# Quons: Fock norms, violation parameter and composite rule

## 1. Premises

**P1.** The labels $k,l$ run over a finite set of at least two orthonormal one-particle modes. The annihilators $a_k$ and their adjoints obey the quon algebra

$$a_k a_l^\dagger-q\,a_l^\dagger a_k=\delta_{kl},\qquad q\ \text{real}.\tag{1}$$

At $q=1$ this is the Bose commutator, at $q=-1$ the Fermi anticommutator. No relation between two creators is imposed.

**P2.** There is a vacuum with $a_k|0\rangle=0$ for all $k$ and $\langle0|0\rangle=1$.

**P3.** Fock space is spanned by the ordered *words*

$$|k_1\dots k_n\rangle=a_{k_1}^\dagger\cdots a_{k_n}^\dagger|0\rangle .$$

Convention: $q^0=1$, also at $q=0$.

## 2. Scalar products

Move $a_k$ to the right through a word, using (1) at each step. It either removes a creator with the same label or passes it with a factor $q$. The term that reaches the vacuum vanishes by P2. Hence

$$a_k|l_1\dots l_n\rangle=\sum_{j=1}^n q^{\,j-1}\,\delta_{kl_j}\,|l_1\dots\widehat{l_j}\dots l_n\rangle,\tag{2}$$

where the hat marks the omitted label.

Conversely, let $a_l^\dagger$ prefix the label $l$ to a word, and let (2) define $a_k$. In $a_ka_l^\dagger$ the term $j=1$ gives $\delta_{kl}$ and the other terms give $q\,a_l^\dagger a_k$. So operators satisfying (1) exist.

The bra of a word is $\langle0|a_{k_n}\cdots a_{k_1}$, so $a_{k_1}$ acts first. Apply (2) $n$ times, and let $a_{k_i}$ remove the creator that stood at position $\sigma(i)$. It passes those creators to the left of that position which are still present: one for each $j>i$ with $\sigma(j)<\sigma(i)$. The total number of passes is the number of inversions, $\operatorname{inv}\sigma$, of the permutation $\sigma$:

$$\langle k_1\dots k_n|l_1\dots l_n\rangle=\sum_{\sigma\in S_n}q^{\operatorname{inv}\sigma}\prod_{i=1}^n\delta_{k_i\,l_{\sigma(i)}}.\tag{3}$$

Words of different length are orthogonal, because a surplus operator annihilates the vacuum on the right or on the left. For $n=2$,

$$\langle k_1k_2|l_1l_2\rangle=\delta_{k_1l_1}\delta_{k_2l_2}+q\,\delta_{k_1l_2}\delta_{k_2l_1}.\tag{4}$$

## 3. Positivity of the norms

**Necessity of $|q|\le1$.** For $k\ne l$, (4) gives

$$\big\|\,|kl\rangle\pm|lk\rangle\,\big\|^2=2(1\pm q).\tag{5}$$

For $|q|>1$ one of these is negative.

**Sufficiency.** Take $|q|\le1$, $n\ge2$ and a general vector

$$|\Psi\rangle=\sum\psi(l_1,\dots,l_n)\,|l_1\dots l_n\rangle ,$$

with repeated labels allowed. Write $(\phi,\psi)=\sum\phi^*\psi$ for the ordinary scalar product of coefficient functions.

*Step 1: reduce to one matrix.* Define

$$(U_\sigma\psi)(l_1,\dots,l_n)=\psi(l_{\sigma(1)},\dots,l_{\sigma(n)}).$$

These operators preserve $(\,,)$ and satisfy $U_\sigma U_\tau=U_{\sigma\tau}$. By (3),

$$\langle\Psi|\Psi\rangle=\sum_\sigma q^{\operatorname{inv}\sigma}(U_\sigma\psi,\psi).\tag{6}$$

Now $(U_\tau\psi,U_\sigma\psi)=(U_{\sigma^{-1}\tau}\psi,\psi)$, and each permutation occurs $n!$ times as $\sigma^{-1}\tau$. Therefore

$$\langle\Psi|\Psi\rangle=\frac1{n!}\sum_{\sigma,\tau}M_{\sigma\tau}\,(U_\tau\psi,U_\sigma\psi),\qquad M_{\sigma\tau}=q^{\operatorname{inv}(\sigma^{-1}\tau)}.\tag{7}$$

*Step 2: factorise $M$.* There are $N=n(n-1)/2$ pairs $r<s$ among the numbers $1,\dots,n$. Set $b_{rs}(\sigma)=0$ if $r$ precedes $s$ in the list $\sigma(1),\dots,\sigma(n)$, and $b_{rs}(\sigma)=1$ otherwise.

The number $\sigma^{-1}(r)$ is the position of $r$ in that list. So $\operatorname{inv}(\sigma^{-1}\tau)$ counts the pairs that the lists of $\sigma$ and $\tau$ put in opposite order. Each such pair contributes a factor $q$, each other pair a factor 1:

$$M_{\sigma\tau}=\prod_{r<s}K_{b_{rs}(\sigma),\,b_{rs}(\tau)},\qquad K=\begin{pmatrix}1&q\\q&1\end{pmatrix},$$

with the rows and columns of $K$ numbered 0 and 1. The $N$ bits fix the list, so different permutations have different bit strings. Thus $M$ is a principal submatrix of the Kronecker power $K^{\otimes N}$.

*Step 3: bound the eigenvalues.* $K$ has eigenvalues $1\pm q$. Those of $K^{\otimes N}$ are products of $N$ such factors, so each is at least $(1-|q|)^N$. The quadratic form of a principal submatrix is the full form restricted to a subspace. Hence for any complex numbers $z_\sigma$,

$$\sum_{\sigma,\tau}M_{\sigma\tau}\,z_\tau^*z_\sigma\ge(1-|q|)^N\sum_\sigma|z_\sigma|^2 .$$

*Step 4: sum over labels.* Put $z_\sigma=(U_\sigma\psi)(l_1,\dots,l_n)$ and sum over all labels. Each of the $n!$ terms on the right gives $(\psi,\psi)$. With (7),

$$\boxed{\langle\Psi|\Psi\rangle\ge(1-|q|)^{n(n-1)/2}\,(\psi,\psi)}\tag{8}$$

For $n=0$ and $n=1$ the words are orthonormal by P2 and (3).

**Consequences.**

- For $-1<q<1$ every $\psi\ne0$ has a strictly positive norm. All orderings of a word with distinct labels are linearly independent.
- For $q=\pm1$ the norms are non-negative. The operator $\sum_\sigma(\pm1)^{\operatorname{inv}\sigma}U_\sigma$ in (6) is $n!$ times the projector on totally symmetric or totally antisymmetric functions. Functions orthogonal to that subspace give null vectors. Dividing them out leaves the Bose or Fermi Fock space.

## 4. Two-particle weights and the violation parameter

Take $k\ne l$ and $-1<q<1$. By (4), $|kl\rangle$ and $|lk\rangle$ have norm 1 and overlap $q$. By (5), the normalised symmetric and antisymmetric states are

$$|S\rangle=\frac{|kl\rangle+|lk\rangle}{\sqrt{2(1+q)}},\qquad|A\rangle=\frac{|kl\rangle-|lk\rangle}{\sqrt{2(1-q)}}.$$

They are orthogonal, since $\langle S|A\rangle\propto1-q+q-1=0$. Solve for the words:

$$|kl\rangle=\sqrt{w_S}\,|S\rangle+\sqrt{w_A}\,|A\rangle,\qquad|lk\rangle=\sqrt{w_S}\,|S\rangle-\sqrt{w_A}\,|A\rangle,\tag{9}$$

$$\boxed{w_S=\frac{1+q}2,\qquad w_A=\frac{1-q}2}\tag{10}$$

The weights add to 1. As $q\to\pm1$, the state that becomes null loses its weight.

**P4.** A preparation of one particle in each of two modes gives the two orderings with equal probability.

By (9) the cross terms of the two orderings have opposite signs and cancel:

$$\rho=\tfrac12\big(|kl\rangle\langle kl|+|lk\rangle\langle lk|\big)=w_S|S\rangle\langle S|+w_A|A\rangle\langle A|.\tag{11}$$

**Definition.** The violation parameter is the weight in $\rho$ of the symmetry that the neighbouring ordinary statistics excludes. For near-fermions ($q$ near $-1$) it is written $\beta^2/2$:

$$\rho=\Big(1-\frac{\beta^2}2\Big)|A\rangle\langle A|+\frac{\beta^2}2\,|S\rangle\langle S| .$$

For near-bosons ($q$ near 1) it is written $v$:

$$\rho=(1-v)\,|S\rangle\langle S|+v\,|A\rangle\langle A| .$$

Comparison with (11) gives

$$\boxed{\frac{\beta^2}2=\frac{1+q}2,\qquad v=\frac{1-q}2}\tag{12}$$

Equivalently, $q=-1+\beta^2$ and $q=1-2v$.

## 5. Composite rule

**P5.** A composite of $n$ quons in the state $\mu$ is created by

$$B_\mu^\dagger=\sum\psi_\mu(k_1,\dots,k_n)\,a_{k_1}^\dagger\cdots a_{k_n}^\dagger,\qquad\langle0|B_\mu B_\mu^\dagger|0\rangle=1 .$$

Different composite states are built from disjoint sets of modes, and each state is occupied at most once.

*Different states, $\mu\ne\nu$.* A label $k$ in $B_\mu$ differs from every label $l$ in $B_\nu^\dagger$, so (1) reads $a_ka_l^\dagger=q\,a_l^\dagger a_k$. One annihilator passing $n$ creators gives $q^n$. All $n$ annihilators give $(q^n)^n$. The factor is the same for every term of $\psi_\mu$ and $\psi_\nu$, so

$$B_\mu B_\nu^\dagger=q^{n^2}B_\nu^\dagger B_\mu .$$

*Equal states.* Let $|X\rangle$ be built from composites other than $\mu$. By (2), every annihilator in $B_\mu$ gives zero on $|X\rangle$, so $B_\mu^\dagger B_\mu|X\rangle=0$.

Use (1) to move all annihilators in $B_\mu B_\mu^\dagger$ to the right. Terms that end in an annihilator vanish on $|X\rangle$. The remaining constant is the vacuum expectation value, which is 1. So $B_\mu B_\mu^\dagger|X\rangle=|X\rangle$.

*Both cases together.* On any state $|X\rangle$ of composites that does not contain $\nu$,

$$\big(B_\mu B_\nu^\dagger-q_{\rm comp}\,B_\nu^\dagger B_\mu\big)|X\rangle=\delta_{\mu\nu}|X\rangle,\qquad\boxed{q_{\rm comp}=q^{n^2}}\tag{13}$$

For words with distinct labels, the derivation of (2) and (3) uses (1) on states of just this kind. Hence (3) and (9)–(12) hold for distinct composites, with $q$ replaced by $q_{\rm comp}$.

*P5 cannot be dropped.* Take $B^\dagger=a_k^\dagger a_l^\dagger$ with $k\ne l$ and apply it twice. Four permutations contribute to (3): the identity, the two exchanges of a single constituent (3 inversions each), and the exchange of both (4 inversions). So

$$\langle klkl|klkl\rangle=1+2q^3+q^4 .$$

An elementary quon with parameter $q^4$ would give $1+q^4$ by (4). The difference $2q^3$ comes from exchanging single constituents.

*Violation parameter of a composite.* Write $q=\pm(1-2p)$ with $0\le p<\tfrac12$. Here $p=v$ for the upper sign and $p=\beta^2/2$ for the lower. Since $n^2$ and $n$ have the same parity,

$$q_{\rm comp}=(\pm1)^n(1-2p)^{n^2}.$$

An odd number of near-fermions has $q_{\rm comp}<0$. An even number, or any number of near-bosons, has $q_{\rm comp}>0$. In each case (12) gives the violation parameter $p_{\rm comp}=(1-|q_{\rm comp}|)/2$. By the binomial theorem,

$$p_{\rm comp}=\frac{1-(1-2p)^{n^2}}2=n^2p-n^2(n^2-1)\,p^2+\dots\tag{14}$$

To first order in $p$ the violation is multiplied by $n^2$.

## 6. Two-photon transition from $J=0$ to $J=1$

**Model atom.** The barium transition is represented by three assumed levels:

- a ground state $|g\rangle$ with $J=0$ and energy 0;
- an intermediate level $|m_j\rangle$ with $J=1$, opposite parity, energy $\hbar\omega_m$ and zero width;
- a final level $|f_i\rangle$ with $J=1$, the parity of $|g\rangle$ and energy $\hbar\omega_f$.

The indices $i,j$ label degenerate Cartesian sublevels. By the Wigner–Eckart theorem the dipole operator $\mathbf d$ has the matrix elements

$$\langle m_j|d_b|g\rangle=D_1\,\delta_{jb},\qquad\langle f_i|d_c|m_j\rangle=D_2\,\epsilon_{icj},$$

with constants $D_1,D_2$.

**Model field.** Photons obey (1). A word has the energy $\hbar\sum_i\omega_{k_i}$. This defines a Hermitian free Hamiltonian, since by (3) words with different label content are orthogonal.

Modes 1 and 2 have real, orthogonal polarisations $\mathbf e_1,\mathbf e_2$ and hold one photon each, in the state (11). The coupling is assumed linear in the quon operators, with real field amplitudes $\mathcal E_k$:

$$V=-\sum_{k=1}^2\mathcal E_k\,(\mathbf d\cdot\mathbf e_k)\,(a_k+a_k^\dagger).$$

On two-photon resonance write

$$\omega_{1,2}=\frac{\omega_f}2\pm\eta,\qquad\Delta=\frac{\omega_f}2-\omega_m,\qquad|\eta|<|\Delta| .$$

**Amplitude.** Work to second order in $V$. If photon 1 is absorbed first:

- the energy denominator is $\hbar(\omega_1-\omega_m)=\hbar(\Delta+\eta)$;
- the atomic factor is $D_1D_2\sum_{c,j}\epsilon_{icj}\,e_{2c}\,e_{1j}=D_1D_2\,(\mathbf e_2\times\mathbf e_1)_i$;
- the field factor is $\mathcal E_1\mathcal E_2\langle0|a_2a_1|\Psi\rangle=\mathcal E_1\mathcal E_2\langle12|\Psi\rangle$, for a photon state $|\Psi\rangle$.

The other order exchanges 1 and 2, which reverses both $\eta$ and the cross product. Collect the three final sublevels into a vector:

$$\mathbf M(\Psi)=\mathbf T_1\langle12|\Psi\rangle+\mathbf T_2\langle21|\Psi\rangle,\qquad\mathbf T_1=\frac{\mathbf t}{\Delta+\eta},\qquad\mathbf T_2=-\frac{\mathbf t}{\Delta-\eta},$$

where $\mathbf t=\mathcal E_1\mathcal E_2D_1D_2\,(\mathbf e_2\times\mathbf e_1)/\hbar$. The overlaps follow from (9):

$$\mathbf M(S)=\sqrt{w_S}\,(\mathbf T_1+\mathbf T_2)=-\sqrt{w_S}\,\frac{2\eta\,\mathbf t}{\Delta^2-\eta^2},$$

$$\mathbf M(A)=\sqrt{w_A}\,(\mathbf T_1-\mathbf T_2)=\sqrt{w_A}\,\frac{2\Delta\,\mathbf t}{\Delta^2-\eta^2}.$$

**Rate.** Let $L$ be the density of final states per unit energy for each sublevel. Fermi's golden rule, averaged over (11) with $w_A=v$ and $w_S=1-v$, gives

$$\Gamma(\eta)=\frac{2\pi L}{\hbar}\Big[w_S|\mathbf M(S)|^2+w_A|\mathbf M(A)|^2\Big]=\frac{8\pi L|\mathbf t|^2}{\hbar}\,\frac{(1-v)^2\eta^2+v^2\Delta^2}{(\Delta^2-\eta^2)^2}.\tag{15}$$

- For bosons ($v\to0$), $\Gamma(0)=0$: the transition is forbidden for photons of equal frequency.
- For quons, $\Gamma(0)\propto v^2$. One factor $v$ is the weight of $|A\rangle$ in $\rho$. The other comes from the matrix element of the linear coupling.

**Inversion.** Compare $\eta=0$ with a reference setting $\eta\ne0$ at the same $L$ and $|\mathbf t|$. With $x=|\eta/\Delta|$ and $r=v/(1-v)$,

$$R=\frac{\Gamma(0)}{\Gamma(\eta)}=\frac{v^2(1-x^2)^2}{(1-v)^2x^2+v^2}=(1-x^2)^2\,\frac{r^2}{x^2+r^2}.$$

$R$ increases with $r$, and $r$ with $v$. So an upper limit $R\le R_0<(1-x^2)^2$ gives

$$v\le v_0=\frac{r_0}{1+r_0},\qquad r_0=x\sqrt{\frac{R_0}{(1-x^2)^2-R_0}}.\tag{16}$$

## 7. Numerical illustration

For the model of the barium line, assume an intermediate-state detuning $\Delta/2\pi$ of 2.5 THz. Take a reference setting with $\eta/2\pi$ equal to 20 GHz, so that $x$ is 0.0080. Suppose a hypothetical null reading limits the rate ratio to $R_0=$ 5 × 10⁻⁷. The results below belong to this model and this reading.

| Quantity | Equation | Upper limit |
|---|---|---|
| Antisymmetric weight $v$ of the photon pair | (16) | 5.66 × 10⁻⁶ |
| Deviation $1-q=2v$ | (12) | 1.13 × 10⁻⁵ |
| Violation parameter of a composite of two such quons, $(1-q^4)/2$ | (14) | 2.26 × 10⁻⁵ |

The two terms in the numerator of (15) are equal at $|\eta|=r|\Delta|$. For $v=v_0$ this is $|\eta|/2\pi=$ 14.1 MHz. At smaller $|\eta|$ the antisymmetric component supplies more than half of the rate.

Equation (15) splits the rate into a symmetric and an antisymmetric part, plotted here with their sum for $v=v_0$ and $\Delta/2\pi=$ 2.5 THz, in units of the total rate at the reference setting $\eta/2\pi=$ 20 GHz. The symmetric part falls as $\eta^2$ when the two photon frequencies approach each other, as it does for bosons, while the antisymmetric part stays almost constant. Below their crossing at 14.1 MHz the total rate levels off towards $R_0=$ 5 × 10⁻⁷ instead of vanishing.

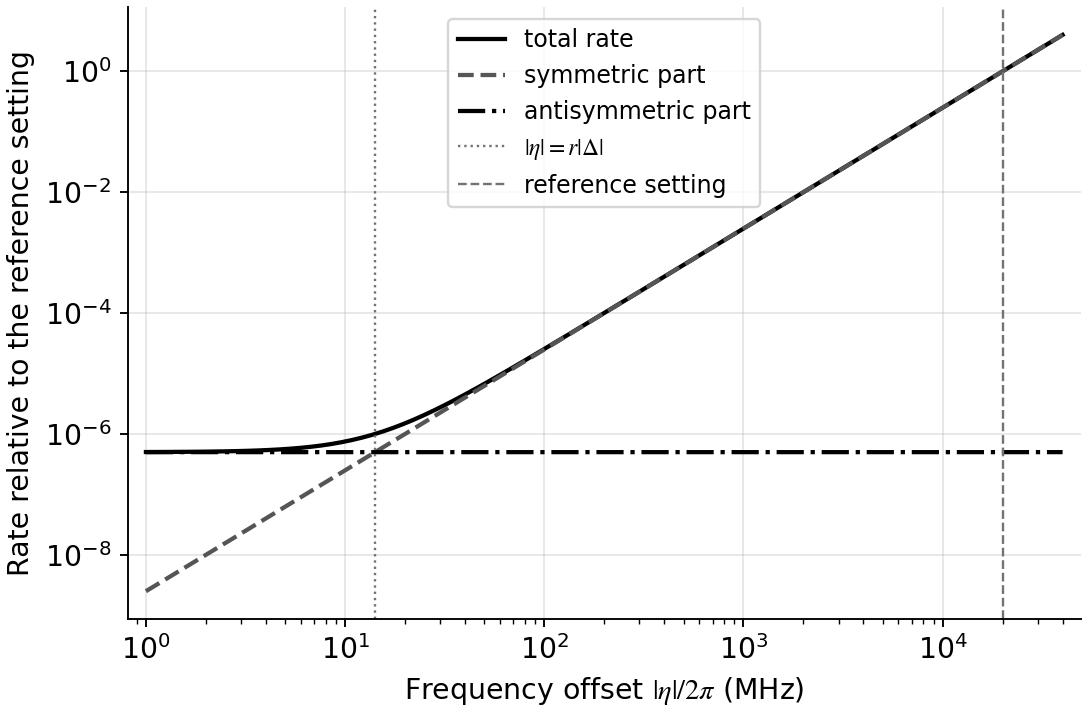

